\section*{Model and conventions}

Two structureless, distinguishable particles with reduced mass $m$ interact through a central potential $V(r)$ that vanishes at infinite separation. The motion is nonrelativistic and spin is not counted. An $s$ state has the wave function $\psi=u(r)/(\sqrt{4\pi}\,r)$, where the real function $u$ obeys
\begin{equation}\label{eq:radial}
-\frac{\hbar^2}{2m}\,u''+V(r)\,u=E\,u .
\end{equation}
A prime denotes the derivative of a function with respect to its own argument. A bound $s$ state is a square-integrable solution with $E<0$ that satisfies the inner boundary condition. Formulas are in SI units, with the elementary charge $e$, the electron mass $m_e$ and the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$. Atomic units mean $\hbar=m_e=e=4\pi\varepsilon_0=1$.

\section*{Problem 1. The potential and its scales}

A point charge $e$ lies at a distance $r$ from a neutral atom. Treat the atom as a point dipole that follows the electric field $\mathcal E$ linearly, isotropically and without delay, with the moment $p=4\pi\varepsilon_0\alpha\mathcal E$. The constant $\alpha>0$ is the polarisability volume. Find the interaction energy, write it as $-\hbar^2\beta^2/(2mr^4)$, and give the length $\beta$ and the energy scale that belongs to it.

\subsection*{Solution}

The field of the charge at the atom is $\mathcal E=e/(4\pi\varepsilon_0r^2)$. A dipole $p$ along the field has the energy
\begin{equation}
W(p)=\frac{p^2}{8\pi\varepsilon_0\alpha}-p\,\mathcal E ,
\end{equation}
in which the first term is the work needed to polarise the atom. The minimum lies at $p=4\pi\varepsilon_0\alpha\mathcal E$, as the linear response requires, and its value is $-2\pi\varepsilon_0\alpha\mathcal E^2$. Inserting the field gives
\begin{equation}\label{eq:V}
V(r)=-\frac{\alpha e^2}{8\pi\varepsilon_0r^4}=-\frac{\hbar^2\beta^2}{2mr^4},
\end{equation}
where
\begin{equation}\label{eq:beta}
\beta^2=\frac{m\alpha e^2}{4\pi\varepsilon_0\hbar^2}=\frac{m}{m_e}\,\frac{\alpha}{a_0}.
\end{equation}
In atomic units $V=-\alpha/(2r^4)$ and $\beta=\sqrt{m\alpha}$. The energy that belongs to the length $\beta$ is
\begin{equation}\label{eq:Estar}
E^*=\frac{\hbar^2}{2m\beta^2},\qquad V(r)=-E^*\left(\frac{\beta}{r}\right)^4 .
\end{equation}
With this potential, Eq.~\eqref{eq:radial} becomes
\begin{equation}\label{eq:main}
u''+\frac{\beta^2}{r^4}\,u=-\frac{2mE}{\hbar^2}\,u .
\end{equation}

\section*{Problem 2. The solution at zero energy}

(a) Solve Eq.~\eqref{eq:main} at $E=0$ by the substitution $x=\beta/r$, $u=r\,w(x)$. (b) Find the two solutions that behave as $r$ and as $1$ at large distance, and show that they are independent.

\subsection*{Solution}

(a) Since $dx/dr=-x/r$, two differentiations give
\begin{equation}\label{eq:deriv}
u'=w-x\,w',\qquad u''=-\frac{x}{r}\,\bigl(w'-w'-x\,w''\bigr)=\frac{x^2}{r}\,w'' .
\end{equation}
The potential term is $\beta^2u/r^4=x^2w/r$. The common factor $x^2/r$ cancels at $E=0$ and leaves $w''+w=0$, whose real solutions are multiples of $\sin(x+\phi)$. Up to a constant factor, therefore,
\begin{equation}\label{eq:general}
u(r)=r\sin\!\left(\frac{\beta}{r}+\phi\right),
\end{equation}
with an arbitrary phase $\phi$. The local wave number at zero energy is $\sqrt{-2mV}/\hbar=\beta/r^2$, and its integral from $r$ to infinity is $\beta/r$. The variable $x$ is thus the phase accumulated outside the radius $r$, and it is finite for every $r>0$.

(b) The choices $\phi=\pi/2$ and $\phi=0$, the second divided by $\beta$, give
\begin{equation}\label{eq:f}
f(r)=r\cos\frac{\beta}{r}=r-\frac{\beta^2}{2r}+O(r^{-3}),
\end{equation}
\begin{equation}\label{eq:g}
g(r)=\frac{r}{\beta}\sin\frac{\beta}{r}=1-\frac{\beta^2}{6r^2}+O(r^{-4}).
\end{equation}
Their derivatives are $f'=\cos x+x\sin x$ and $g'=(\sin x-x\cos x)/\beta$. The Wronskian is
\begin{equation}
g\,f'-g'f=\sin^2x+\cos^2x=1 ,
\end{equation}
so $f$ and $g$ are independent, and every zero-energy solution is a linear combination of them.

\section*{Problem 3. The need for a core}

Suppose that Eq.~\eqref{eq:V} holds down to $r=0$. (a) Show that the condition $u(0)=0$ does not fix $\phi$. (b) Show that the energy has no lower bound. (c) Show that a hard core of radius $r_c$ removes both defects.

\subsection*{Solution}

(a) Equation~\eqref{eq:general} gives $|u|\le r$, so $u$ tends to zero at the origin for every $\phi$. The zeros lie at $r=\beta/(n\pi-\phi)$ for all integers $n$ with $n\pi>\phi$. They accumulate at the origin, whatever the phase.

(b) Let $u$ be normalised and vanish at both ends of its interval. An integration by parts gives the mean energy
\begin{equation}\label{eq:Q}
\langle H\rangle=\frac{\hbar^2}{2m}\,Q[u],\qquad Q[u]=\int\left(u'^2-\frac{\beta^2}{r^4}\,u^2\right)dr .
\end{equation}
Take a smooth function $\chi(y)$ that vanishes outside $1<y<2$ and has $\int\chi^2dy=1$. The trial function $u_\lambda(r)=\lambda^{-1/2}\chi(r/\lambda)$ is normalised for every length $\lambda>0$, and
\begin{equation}
Q[u_\lambda]=\frac{1}{\lambda^2}\int\chi'^2\,dy-\frac{\beta^2}{\lambda^4}\int\frac{\chi^2}{y^4}\,dy .
\end{equation}
Both integrals are positive and independent of $\lambda$. Hence $Q[u_\lambda]\to-\infty$ as $\lambda\to0$, and there is no ground state.

(c) From here on the potential is infinite for $r\le r_c$ and is given by Eq.~\eqref{eq:V} for $r>r_c$. The boundary condition and the dimensionless strength are
\begin{equation}\label{eq:core}
u(r_c)=0,\qquad x_c=\frac{\beta}{r_c}.
\end{equation}
The kinetic term of Eq.~\eqref{eq:Q} is positive and the potential is lowest at the edge of the core, so every level obeys
\begin{equation}\label{eq:depth}
E>-D,\qquad D=\frac{\alpha e^2}{8\pi\varepsilon_0r_c^4}=E^*x_c^4 .
\end{equation}
At zero energy the boundary condition demands $\sin(x_c+\phi)=0$, which fixes $\phi=-x_c$ up to a multiple of $\pi$. With the sign chosen so that the solution rises from the core,
\begin{equation}\label{eq:u0}
u_0(r)=r\sin\!\left(\frac{\beta}{r_c}-\frac{\beta}{r}\right).
\end{equation}

\section*{Problem 4. The scattering length}

The scattering length $a$ is defined by the asymptote of the zero-energy solution: $u_0$ is proportional to $r-a+o(1)$ as $r\to\infty$. (a) Find $a$ for the potential with a hard core. (b) Expand it for weak polarisation, $x_c\ll1$, and confirm the first correction from an integral identity.

\subsection*{Solution}

(a) The addition theorem for the sine turns Eq.~\eqref{eq:u0} into
\begin{equation}\label{eq:split}
u_0=\sin x_c\;f-\beta\cos x_c\;g .
\end{equation}
Let $\sin x_c\ne0$. By Eqs.~\eqref{eq:f} and \eqref{eq:g}, the function $\bar u=u_0/\sin x_c$ behaves as $r-\beta\cot x_c+O(1/r)$. Therefore $\bar u=f-a\,g$ with
\begin{equation}\label{eq:a}
\boxed{\,a=\beta\cot\frac{\beta}{r_c}\,}
\end{equation}
If $\sin x_c=0$, the term that grows with $r$ is absent from Eq.~\eqref{eq:split}, and $a$ has a pole.

For a potential that falls faster than $r^{-3}$, low-energy scattering theory identifies a finite $a$ with the limit of $-\tan\delta_0/k$ as $k\to0$. Here $\delta_0$ is the $s$-wave phase shift and $E=\hbar^2k^2/(2m)$. The $s$-wave cross section $4\pi\sin^2\delta_0/k^2$ then tends to
\begin{equation}\label{eq:sigma}
\sigma_0=4\pi a^2=4\pi\beta^2\cot^2x_c .
\end{equation}

(b) The series $x\cot x=1-x^2/3+O(x^4)$ gives
\begin{equation}\label{eq:weak}
a=r_c-\frac{\beta^2}{3r_c}+O\!\left(\frac{\beta^4}{r_c^3}\right),
\end{equation}
which reduces to the hard-sphere value $r_c$ at $\beta=0$. For the check, use the zero-energy equation to write
\begin{equation}
\frac{d}{dr}\Bigl[(r-r_c)\,\bar u'-\bar u\Bigr]=(r-r_c)\,\bar u''=-\frac{\beta^2}{r^4}\,(r-r_c)\,\bar u .
\end{equation}
The bracket vanishes at the core. It tends to $a-r_c$ at infinity, because $\bar u'=1+O(r^{-2})$. Integration gives the identity
\begin{equation}\label{eq:green}
a-r_c=-\beta^2\int_{r_c}^\infty\frac{(r-r_c)\,\bar u(r)}{r^4}\,dr .
\end{equation}
To lowest order in $\beta^2$ the function $\bar u$ under the integral is the hard-sphere solution $r-r_c$. The integral is then $1/(3r_c)$, in agreement with Eq.~\eqref{eq:weak}.

\section*{Problem 5. Counting the states by nodes}

(a) Locate the nodes of $u_0$ and deduce the number $N$ of bound $s$ states. Treat separately the case in which $x_c/\pi$ is an integer. (b) Show that $\beta$, $N$ and $a$ together determine the core radius.

\subsection*{Solution}

(a) Sturm's oscillation theorem applies to a potential that is continuous and bounded on $r\ge r_c$ and tends to zero at infinity, with the condition $u(r_c)=0$. It states that the number of levels with $E<0$ equals the number of zeros in $r>r_c$ of the zero-energy solution that vanishes at $r_c$. The potential outside the core meets these conditions.

The argument $x_c-\beta/r$ of the sine in Eq.~\eqref{eq:u0} rises monotonically from $0$ at the core towards $x_c$, which it does not reach at any finite $r$. A node occurs each time it passes a positive multiple of $\pi$, that is, at
\begin{equation}\label{eq:nodes}
r_n=\frac{\beta}{x_c-n\pi},\qquad n=1,2,\dots,\quad n\pi<x_c .
\end{equation}
The number $N$ is thus the number of positive integers below $x_c/\pi$. With $\lfloor\;\rfloor$ denoting the integer part,
\begin{equation}\label{eq:N}
\boxed{\,N=\left\lfloor\frac{\beta}{\pi r_c}\right\rfloor\,}\qquad\text{for non-integer }\frac{\beta}{\pi r_c}.
\end{equation}
If $x_c=j\pi$ with a positive integer $j$, the count is $N=j-1$. In that case Eq.~\eqref{eq:split} makes $u_0$ a multiple of $g$, which tends to a nonzero constant and is not square integrable. This solution lies at the threshold and is not a bound state. In particular, the first bound state requires $r_c<\beta/\pi$, and $N$ is finite for every $r_c>0$.

(b) Both cases are covered by writing
\begin{equation}\label{eq:theta}
x_c=N\pi+\theta,\qquad 0<\theta\le\pi .
\end{equation}
The cotangent has the period $\pi$, so $a=\beta\cot\theta$. The whole half-periods of the phase give the number of states, and the remainder gives the scattering length. For $N\ge1$ the outermost node lies at $r_N=\beta/\theta$. For finite $a$, with the inverse cotangent taken between $0$ and $\pi$,
\begin{equation}\label{eq:inverse}
r_c=\frac{\beta}{N\pi+\operatorname{arccot}(a/\beta)} .
\end{equation}
A given scattering length is therefore produced by one core radius for each $N=0,1,2,\dots$

\section*{Problem 6. Counting the states by the energy functional}

Derive the number of bound $s$ states again, without the oscillation theorem, by transforming the functional $Q$ of Eq.~\eqref{eq:Q} to the variable $x$.

\subsection*{Solution}

The potential outside the core is bounded and tends to zero, so the continuous spectrum begins at $E=0$. By the min--max principle, $N$ is then the largest dimension of a linear space of trial functions on which $Q[u]<0$ for every nonzero $u$. The trial functions may be taken smooth and zero near both ends of $r_c<r<\infty$. The substitution $u=r\,w(\beta/r)$ maps them one to one onto the smooth functions that are zero near both ends of $0<x<x_c$.

With $|dr|=\beta\,dx/x^2$ and Eq.~\eqref{eq:deriv},
\begin{equation}
Q=\beta\int_0^{x_c}\left[\frac{(w-x\,w')^2}{x^2}-w^2\right]dx .
\end{equation}
The first term of the integrand can be rearranged as
\begin{equation}
\frac{(w-x\,w')^2}{x^2}=w'^2-\frac{d}{dx}\!\left(\frac{w^2}{x}\right).
\end{equation}
The total derivative integrates to zero, which leaves
\begin{equation}\label{eq:box}
Q=\beta\int_0^{x_c}\bigl(w'^2-w^2\bigr)\,dx .
\end{equation}
This is $\beta$ times the quadratic form of the operator $-d^2/dx^2-1$ in a box of length $x_c$ with rigid walls. Expand $w$ in the normalised eigenfunctions $\sqrt{2/x_c}\,\sin(n\pi x/x_c)$ of that operator, with coefficients $c_n$. Then
\begin{equation}
Q=\beta\sum_{n=1}^\infty\left[\left(\frac{n\pi}{x_c}\right)^2-1\right]c_n^2 .
\end{equation}
The min--max principle, now applied to the box, says that the largest dimension on which $Q$ is negative equals the number of negative brackets. The $n$th bracket is negative for $n\pi<x_c$, which is the condition in Eq.~\eqref{eq:nodes}. At $x_c=j\pi$ the $j$th bracket is zero and does not count, so the value $N=j-1$ is recovered as well.

The norm transforms as $\int u^2dr=\beta^3\int w^2x^{-4}dx$, which is not the norm of the box. The brackets therefore give the number of levels but not their energies.

\section*{Problem 7. The level at a pole of the scattering length}

Let $x_c$ approach $j\pi$ from above at fixed $\beta$, so that $N=j$ and $\theta\to0$. Write the energy of the highest level as $E=-\hbar^2\kappa^2/(2m)$ with $\kappa>0$. Show that $\kappa a\to1$.

\subsection*{Solution}

In the variable $r-r_c$ the problem has a fixed interval, and the potential changes continuously with $r_c$, uniformly on that interval. The min--max values of the energy are therefore continuous in $r_c$. The $j$th of them is negative for $x_c>j\pi$ and is zero at $x_c=j\pi$, where there are $j-1$ bound states. Hence $\kappa\to0$.

Write the bound state as $u_\kappa=\exp(-\kappa r)\,\eta(r)$, with $\eta\to1$ at infinity. Equation~\eqref{eq:main} becomes $\eta''-2\kappa\eta'=-\beta^2\eta/r^4$. As two differentiations confirm, this equation with its boundary condition is solved by
\begin{equation}
\eta(r)=1-\beta^2\int_r^\infty\frac{1-\exp[-2\kappa(\rho-r)]}{2\kappa}\,\frac{\eta(\rho)}{\rho^4}\,d\rho .
\end{equation}
The first fraction under the integral lies between $0$ and $\rho-r$, and so is less than $\rho$. On iteration, the $n$th term is bounded by $[\beta^2/(2r^2)]^n/n!$. Summing the terms gives a bound that does not depend on $\kappa$:
\begin{equation}\label{eq:bound}
|\eta(r)-1|\le\exp\!\left(\frac{\beta^2}{2r^2}\right)-1 .
\end{equation}

Next, the equations for $\bar u$ and $u_\kappa$ combine to
\begin{equation}
\frac{d}{dr}\bigl(\bar u\,u_\kappa'-\bar u'\,u_\kappa\bigr)=\kappa^2\,\bar u\,u_\kappa .
\end{equation}
The bracket vanishes at the core, where both functions are zero, and at infinity, where $u_\kappa$ decays exponentially. Thus $\int\bar u\,u_\kappa\,dr=0$. Inserting $\bar u=f-a\,g$ gives $a=\int f u_\kappa\,dr\big/\int g\,u_\kappa\,dr$, and the substitution $y=\kappa r$ turns this into
\begin{equation}
\kappa a=\frac{\displaystyle\int_{\kappa r_c}^\infty y\cos(\kappa\beta/y)\,\eta(y/\kappa)\exp(-y)\,dy}{\displaystyle\int_{\kappa r_c}^\infty g(y/\kappa)\,\eta(y/\kappa)\exp(-y)\,dy}.
\end{equation}
At fixed $y>0$ the cosine, $g$ and $\eta$ each tend to $1$ as $\kappa\to0$. The first two are bounded in magnitude by $1$, and Eq.~\eqref{eq:bound} bounds $|\eta|$ by $\exp(x_c^2/2)$. By dominated convergence the numerator tends to $\int_0^\infty y\exp(-y)\,dy=1$ and the denominator to $\int_0^\infty\exp(-y)\,dy=1$. Hence $\kappa a\to1$, and to leading order as $\theta\to0$,
\begin{equation}\label{eq:threshold}
E\simeq-\frac{\hbar^2}{2ma^2}=-E^*\tan^2\theta .
\end{equation}
Each pole of Eq.~\eqref{eq:a} thus marks the passage of one level through the threshold, and that level is bound on the side where $a\to+\infty$.

\section*{Problem 8. Dependence on the core}

(a) At fixed $\beta$, find the range of $r_c$ that gives a prescribed $N\ge1$, and describe the variation of $a$ across it. (b) Find the range of $\alpha$ that gives this $N$ at fixed $m$ and $r_c$. (c) Suppose that $\beta$ is known and that $\theta$ is uniformly distributed between $0$ and $\pi$. Find the distribution of $a$.

\subsection*{Solution}

(a) Equation~\eqref{eq:theta} requires $N\pi<x_c\le(N+1)\pi$, or
\begin{equation}\label{eq:window}
\frac{\beta}{(N+1)\pi}\le r_c<\frac{\beta}{N\pi}.
\end{equation}
The width of this window is $\beta/[\pi N(N+1)]$, which is the fraction $1/(N+1)$ of its upper end. Differentiation of Eq.~\eqref{eq:a} gives
\begin{equation}\label{eq:slope}
\frac{da}{dr_c}=\frac{x_c^2}{\sin^2x_c}=x_c^2\left(1+\frac{a^2}{\beta^2}\right)>0 .
\end{equation}
As the core shrinks through the window, $a$ falls monotonically from $+\infty$, passes through zero at $\theta=\pi/2$, and goes to $-\infty$. It takes every real value once while $N$ stays fixed.

(b) By Eq.~\eqref{eq:beta}, $x_c$ is proportional to $\sqrt\alpha$. The pole $x_c=j\pi$ occurs at
\begin{equation}\label{eq:alphaj}
\alpha_j=\frac{m_e}{m}\,a_0\,(j\pi r_c)^2 ,
\end{equation}
and there are $N$ bound $s$ states for $\alpha_N<\alpha\le\alpha_{N+1}$.

(c) The relation $a=\beta\cot\theta$ is one to one for $0<\theta<\pi$, with $|da/d\theta|=(a^2+\beta^2)/\beta$. The probability density of $a$ is therefore
\begin{equation}\label{eq:cauchy}
P(a)=\frac1\pi\left|\frac{d\theta}{da}\right|=\frac{\beta}{\pi\,(a^2+\beta^2)} .
\end{equation}
It is even, so the two signs of $a$ are equally probable. For a number $L>0$, integration gives
\begin{equation}\label{eq:tail}
\operatorname{Prob}\bigl(|a|>L\beta\bigr)=\frac{2}{\pi}\arctan\frac1L .
\end{equation}
The value at $L=1$ is $1/2$, so $\beta$ is the median of $|a|$.

\section*{Problem 9. A model of the Na$^+$--Na pair}

Model a sodium ion and a sodium atom as distinguishable particles on a single potential curve, with no transfer of an electron between them. Give each the mass $M=22.99$~amu. For the curve take Eq.~\eqref{eq:V} with an assumed polarisability volume $\alpha=160\,a_0^3$ and an assumed hard core $r_c=7\,a_0$. All the results below rest on these assumed parameters and belong to the model.

(a) Find $\beta$, $E^*$ and the well depth. (b) Find the number of bound $s$ states, the scattering length, the limiting cross section and the innermost and outermost nodes. (c) Examine how $N$ and $a$ respond to changes of the parameters. (d) Find the core radius that keeps $N$ unchanged and makes $a=100\,\beta$, and give the leading term for the energy of the highest level. (e) State what can be said about $N$ and $a$ if $r_c$ is uncertain by 10 per cent either way.

\subsection*{Solution}

(a) The reduced mass is $m=M/2=20954\,m_e$. Equation~\eqref{eq:beta} gives
\begin{equation}
\beta=1831\,a_0=96.9\ \mathrm{nm}.
\end{equation}
By Eq.~\eqref{eq:Estar} the energy scale, expressed with the Planck constant $h$ and the Boltzmann constant $k_B$, is
\begin{equation}
E^*/h=46.8\ \mathrm{kHz},\qquad E^*/k_B=2.25 \times 10^{-6}\ \mathrm{K}.
\end{equation}
The depth at the edge of the core follows from Eq.~\eqref{eq:depth} and is $D=0.907$~eV.

(b) The total phase is $x_c=261.58$, so that $x_c/\pi=83.262$. This is not an integer, and Eq.~\eqref{eq:N} gives
\begin{equation}
N=83.
\end{equation}
The remainder in Eq.~\eqref{eq:theta} is $\theta=0.823$. It is less than $\pi/2$, so the scattering length is positive:
\begin{equation}
a=\beta\cot\theta=0.928\,\beta=89.9\ \mathrm{nm}.
\end{equation}
Equation~\eqref{eq:sigma} gives $\sigma_0=1.02 \times 10^{-9}\ \mathrm{cm}^2$. By Eq.~\eqref{eq:nodes}, the innermost node of $u_0$ outside the core lies at $r_1=7.085\,a_0$ and the outermost at $r_N=2225\,a_0$.

(c) According to Eq.~\eqref{eq:window}, the count stays at 83 for core radii between $6.938\,a_0$ and $7.022\,a_0$. Across this window $a$ runs through all real values, and at the assumed radius Eq.~\eqref{eq:slope} gives $da/dr_c=1.27 \times 10^{5}$. Equations~\eqref{eq:a} and \eqref{eq:N} give the following values for that radius and four neighbouring assumed radii.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r_c/a_0$ & $\beta/(\pi r_c)$ & $N$ & $a/\beta$ & $a$ (nm)\\
\hline
6.90 & 84.469 & 84 & 0.099 & 9.6\\
6.95 & 83.861 & 83 & $-2.142$ & $-207.5$\\
7.00 & 83.262 & 83 & 0.928 & 89.9\\
7.05 & 82.671 & 82 & $-0.598$ & $-57.9$\\
7.10 & 82.089 & 82 & 3.472 & 336.5\\
\hline
\end{tabular}
\end{center}

The second and fourth rows show that a shift of $r_c$ by less than one per cent in either direction reverses the sign of $a$. Towards the smaller core $a$ passes through zero and $N$ is unchanged. Towards the larger core $a$ passes through a pole and one state is lost. At fixed $r_c=7\,a_0$, Eq.~\eqref{eq:alphaj} places the two neighbouring poles at $\alpha=159.0\,a_0^3$ and $\alpha=162.8\,a_0^3$.

How does the scattering length vary while the number of bound states stays the same? The plot shows $a/\beta$ from Eq.~\eqref{eq:a} at fixed $\beta=1831\,a_0$ across the window with $N=83$, stopping just short of the poles at $r_c=6.938\,a_0$ and $7.022\,a_0$; the points are the second and third rows of the table. Although the core radius changes by only about 1.2 per cent, $a$ rises monotonically from large negative to large positive values and passes through zero at $r_c=6.980\,a_0$.

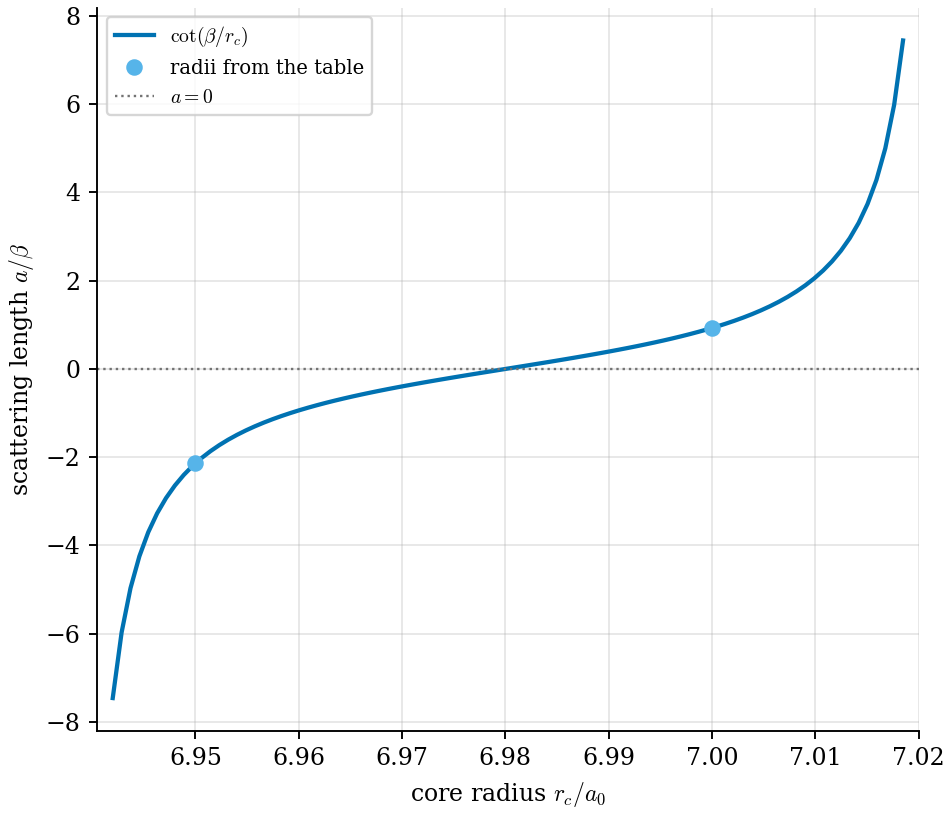

(d) Equation~\eqref{eq:inverse} with $N=83$ and $a/\beta=100$ gives $r_c=7.0218\,a_0$. This radius lies $2.7 \times 10^{-4}\,a_0$ below the upper end of the window, where the highest level reaches the threshold. The leading term in Eq.~\eqref{eq:threshold} is
\begin{equation}
\frac{E}{h}\simeq-\frac{E^*}{h}\left(\frac{\beta}{a}\right)^2=-4.7\ \mathrm{Hz}.
\end{equation}

(e) The core radius now lies between $6.3\,a_0$ and $7.7\,a_0$, and Eq.~\eqref{eq:N} confines the count to
\begin{equation}
75\le N\le 92.
\end{equation}
The same interval contains 17 poles of $a$, so it restricts neither the sign nor the magnitude of the scattering length. If the uncertainty is represented by a uniform distribution of $\theta$, Eqs.~\eqref{eq:cauchy} and \eqref{eq:tail} apply. The two signs of $a$ are then equally probable, $|a|$ exceeds $10\,\beta$ with probability 0.063, and the median of $|a|$ for the model pair is $\beta=96.9$~nm.